## Appendix: Position of the acid–base neutralisation front at an exposed edge

### Model and conventions

An electron beam exposes a block of resist whose right-hand edge is the plane $x=0$. The exposed material lies at $x<0$ and the unexposed material at $x>0$. Let $h(x,t)$ and $q(x,t)$ be the number densities of mobile acid and mobile base during the bake, which starts at $t=0$. One acid and one base combine into an inert salt.

The base is present at density $q_0$ throughout the film before exposure, and exposure generates acid at density $g_0>q_0$ in the block. Neutralisation inside the block leaves the net acid density

$$h_0=g_0-q_0 . \tag{1}$$

The bake therefore starts from a step:

$$h=h_0,\; q=0 \quad (x<0); \qquad h=0,\; q=q_0 \quad (x>0). \tag{2}$$

The shared premises are these:

- Transport is Fickian and one-dimensional, with diffusivities that do not depend on position, time or composition.
- During the bake, neutralisation is the sole source or sink of acid and base.
- Neutralisation is instantaneous, so acid and base do not coexist at any point: $hq=0$.
- The block extends to $x\to-\infty$ and the unexposed film to $x\to+\infty$.
- Acid and base are of similar size, and the model expresses this by giving them a common diffusivity $D$.

The error function is $\operatorname{erf}z=(2/\sqrt\pi)\int_0^z e^{-v^2}\,dv$, its complement is $\operatorname{erfc}z=1-\operatorname{erf}z$, and $\operatorname{erf}^{-1}$ denotes the inverse function. The result to be derived is

$$\boxed{\,x_f(t)=2\sqrt{Dt}\;\operatorname{erf}^{-1}\!\left(\frac{h_0-q_0}{h_0+q_0}\right)} \tag{3}$$

Numerical values below refer to a model resist with assumed densities $g_0=$ 0.08 nm⁻³ and $q_0=$ 0.02 nm⁻³, an assumed diffusivity $D=$ 0.5 nm² s⁻¹, and a bake of 60 s. Equation (1) then gives $h_0=$ 0.0600 nm⁻³, and the diffusion length $L=2\sqrt{Dt}$ is 11.0 nm.

### Derivation 1: the conserved difference

Let neutralisation first proceed at a finite local rate $R(x,t)$ per unit volume. The two balances are

$$\frac{\partial h}{\partial t}=D\frac{\partial^2h}{\partial x^2}-R,\qquad
\frac{\partial q}{\partial t}=D\frac{\partial^2q}{\partial x^2}-R . \tag{4}$$

Each event removes one acid and one base, so the same $R$ stands in both. Subtraction gives a linear equation for the difference $u=h-q$:

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad
u(x,0)=\begin{cases}h_0,&x<0\\-q_0,&x>0.\end{cases} \tag{5}$$

Neither the equation nor the initial condition contains $R$. The function $u$ is thus the same at every finite reaction rate, and it keeps this form in the instantaneous limit.

The bounded solution of (5) is the initial profile convolved with the Gaussian heat kernel:

$$u(x,t)=\frac{1}{\sqrt{4\pi Dt}}\left[h_0\int_{-\infty}^{0}e^{-(x-y)^2/4Dt}\,dy-q_0\int_{0}^{\infty}e^{-(x-y)^2/4Dt}\,dy\right]. \tag{6}$$

The substitution $v=(x-y)/L$ turns the first integral, with its prefactor, into

$$\frac{1}{\sqrt\pi}\int_{x/L}^{\infty}e^{-v^2}\,dv=\frac12\left[1-\operatorname{erf}\frac{x}{L}\right].$$

The second integral with the same prefactor is the remainder to unity, $\tfrac12[1+\operatorname{erf}(x/L)]$. Hence

$$u(x,t)=\frac{h_0-q_0}{2}-\frac{h_0+q_0}{2}\,\operatorname{erf}\frac{x}{2\sqrt{Dt}} . \tag{7}$$

Since $h$ and $q$ are non-negative and $hq=0$, the difference determines both densities:

$$h=\max(u,0),\qquad q=\max(-u,0).$$

Acid occupies the region $u>0$ and base the region $u<0$. For positive $h_0$ and $q_0$, expression (7) falls strictly from $h_0$ at $x\to-\infty$ to $-q_0$ at $x\to+\infty$. It therefore has one zero, which is the front:

$$\operatorname{erf}\frac{x_f}{2\sqrt{Dt}}=\frac{h_0-q_0}{h_0+q_0}. \tag{8}$$

The right-hand side lies between $-1$ and $1$, so the inverse exists, and (3) follows.

For the model resist, the front lies at $x_f=$ 5.22 nm, on the unexposed side. In terms of the generated acid, the argument of the inverse error function is $1-2q_0/g_0$. The front consequently moves outward for $g_0>2q_0$, stays at the edge for $g_0=2q_0$, and moves into the block for $q_0<g_0<2q_0$.

All three curves cross the exposed edge at the same density, $g_0=2q_0=$ 0.04 nm⁻³. They show the front position (3) against the generated acid density after bakes of 15 s, 60 s and 240 s, with $q_0=$ 0.02 nm⁻³ and $D=$ 0.5 nm² s⁻¹ held fixed. A longer bake carries the front farther from the edge on either side of this density, but does not change its direction.

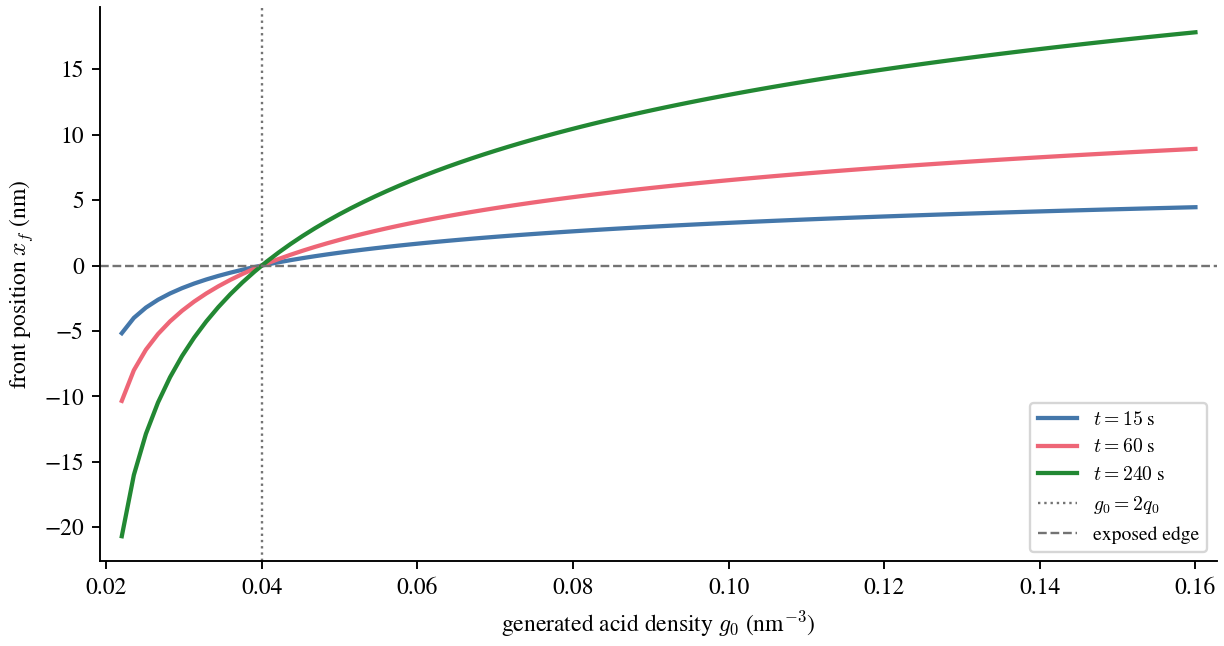

### Derivation 2: two diffusion problems joined at a moving boundary

This route does not form the difference $h-q$. It treats acid and base as separate substances, each in its own region, and finds the boundary from the rates at which they reach it. The diffusivities $D_h$ and $D_q$ are kept distinct until the last step.

**Conditions at the front.** Acid occupies $x<x_f(t)$ and base occupies $x>x_f(t)$. Both densities vanish at the boundary:

$$h(x_f,t)=0,\qquad q(x_f,t)=0. \tag{9}$$

Consider a thin layer that moves with the front. Because the densities vanish there, the motion of the layer sweeps in no material, and its content tends to zero with its thickness. The acid that diffuses in from the left must therefore match the base that diffuses in from the right:

$$-D_h\left.\frac{\partial h}{\partial x}\right|_{x_f^-}=D_q\left.\frac{\partial q}{\partial x}\right|_{x_f^+}. \tag{10}$$

**Similarity form.** Replace $x$ by $cx$ and $t$ by $c^2t$, with $c>0$. The diffusion equations, the step (2) and the conditions (9) and (10) keep their form. If the problem has a unique solution, this scaling maps the solution onto itself. The densities then depend on $\eta=x/\sqrt t$ alone, and the front obeys $x_f=s\sqrt t$ with a constant $s$.

For $h=F(\eta)$ the derivatives are

$$\frac{\partial h}{\partial t}=-\frac{\eta}{2t}F',\qquad \frac{\partial^2h}{\partial x^2}=\frac{F''}{t},$$

so the diffusion equation becomes

$$D_hF''+\frac{\eta}{2}F'=0 . \tag{11}$$

One integration gives $F'\propto e^{-\eta^2/4D_h}$, and a second gives a constant plus a multiple of $\operatorname{erf}(\eta/2\sqrt{D_h})$. The conditions $F(-\infty)=h_0$ and $F(s)=0$ fix both constants. The base is treated in the same way, with $q\to q_0$ at $+\infty$:

$$h=h_0\left[1-\frac{1+\operatorname{erf}(\eta/2\sqrt{D_h})}{1+\operatorname{erf}(s/2\sqrt{D_h})}\right],\qquad
q=q_0\left[1-\frac{\operatorname{erfc}(\eta/2\sqrt{D_q})}{\operatorname{erfc}(s/2\sqrt{D_q})}\right]. \tag{12}$$

**Flux balance.** Differentiation of (12) at $\eta=s$ and insertion in (10) give, after the common factor $1/\sqrt{\pi t}$ is cancelled,

$$\frac{h_0\sqrt{D_h}\;e^{-s^2/4D_h}}{1+\operatorname{erf}(s/2\sqrt{D_h})}
=\frac{q_0\sqrt{D_q}\;e^{-s^2/4D_q}}{\operatorname{erfc}(s/2\sqrt{D_q})}. \tag{13}$$

To count the roots, define

$$E(z)=e^{z^2}(1+\operatorname{erf}z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2+2vz}\,dv . \tag{14}$$

The integral shows that $E$ increases from $0$ to $\infty$ as $z$ runs from $-\infty$ to $\infty$. The left side of (13) is $h_0\sqrt{D_h}/E(s/2\sqrt{D_h})$, which decreases from $\infty$ to $0$. The right side is $q_0\sqrt{D_q}/E(-s/2\sqrt{D_q})$, which increases from $0$ to $\infty$. Equation (13) therefore has exactly one root $s$.

**Equal diffusivities.** Set $D_h=D_q=D$ and $\lambda=s/2\sqrt D$. The square roots and the exponentials in (13) cancel, which leaves

$$h_0(1-\operatorname{erf}\lambda)=q_0(1+\operatorname{erf}\lambda)
\quad\Longrightarrow\quad
\operatorname{erf}\lambda=\frac{h_0-q_0}{h_0+q_0}. \tag{15}$$

With $x_f=s\sqrt t=2\lambda\sqrt{Dt}$ this is again (3).

**Inventory check.** From (15), $1+\operatorname{erf}\lambda=2h_0/(h_0+q_0)$. The acid flux into the front is then

$$J=\frac{h_0+q_0}{2}\sqrt{\frac{D}{\pi t}}\;e^{-\lambda^2}.$$

Its time integral is the amount of salt formed per unit edge area during the bake:

$$M=\int_0^tJ\,dt'=(h_0+q_0)\sqrt{\frac{Dt}{\pi}}\;e^{-\lambda^2}. \tag{16}$$

The same amount must be missing from the acid profile. The acid lost is

$$\int_{-\infty}^{x_f}(h_0-h)\,dx-h_0x_f
=\frac{h_0+q_0}{2}\int_{-\infty}^{x_f}\left(1+\operatorname{erf}\frac{x}{L}\right)dx-h_0x_f .$$

The integral on the right equals $x_f(1+\operatorname{erf}\lambda)+Le^{-\lambda^2}/\sqrt\pi$. Its first term contributes $h_0x_f$, which cancels, and the second term reproduces (16). For the model resist $M=$ 0.197 nm⁻².

### What each route assumes

Both routes use one-to-one neutralisation, Fickian transport, the step (2) and an unbounded film on either side. They differ in where the other premises enter.

**Derivation 1** needs equal diffusivities at the outset. With $D_h\ne D_q$, the subtraction in (4) does not yield a closed equation for $u$. It needs instantaneous reaction at the end, where $hq=0$ turns the zero of $u$ into a boundary between acid and base. At a finite rate, equation (7) still holds, and (3) then gives the point at which $h=q$.

Because (5) is linear, this route also extends to a block of finite width $w$, with acid at $-w<x<0$ and base on both sides. The kernel integral over the block gives

$$u=-q_0+\frac{h_0+q_0}{2}\left[\operatorname{erf}\frac{x+w}{L}-\operatorname{erf}\frac{x}{L}\right]. \tag{17}$$

To the right of the block's centre, $|x+w|>|x|$, so $u$ decreases with $x$ and has at most one zero there. At such a zero,

$$\operatorname{erf}\frac{x_f}{L}=\operatorname{erf}\frac{x_f+w}{L}-\frac{2q_0}{h_0+q_0}<\frac{h_0-q_0}{h_0+q_0}.$$

The finite supply of acid thus places the front to the left of the value (3). For a model block with $w=$ 20 nm, the displacement is 0.014 nm.

**Derivation 2** needs instantaneous reaction at the outset, since the sharp boundary and the conditions (9) rest on it. It also assumes that the moving-boundary problem has a unique solution, from which the similarity form follows. Equal diffusivities enter at the last step, from (13) to (15).

Equation (13) therefore also measures the effect of a difference in mobility. If the base has an assumed diffusivity $D_q=$ 0.8 $D$ while the acid keeps $D_h=D$, the root of (13) puts the front at 5.51 nm, compared with 5.22 nm for equal diffusivities. In this model the slower base lets the acid front advance farther.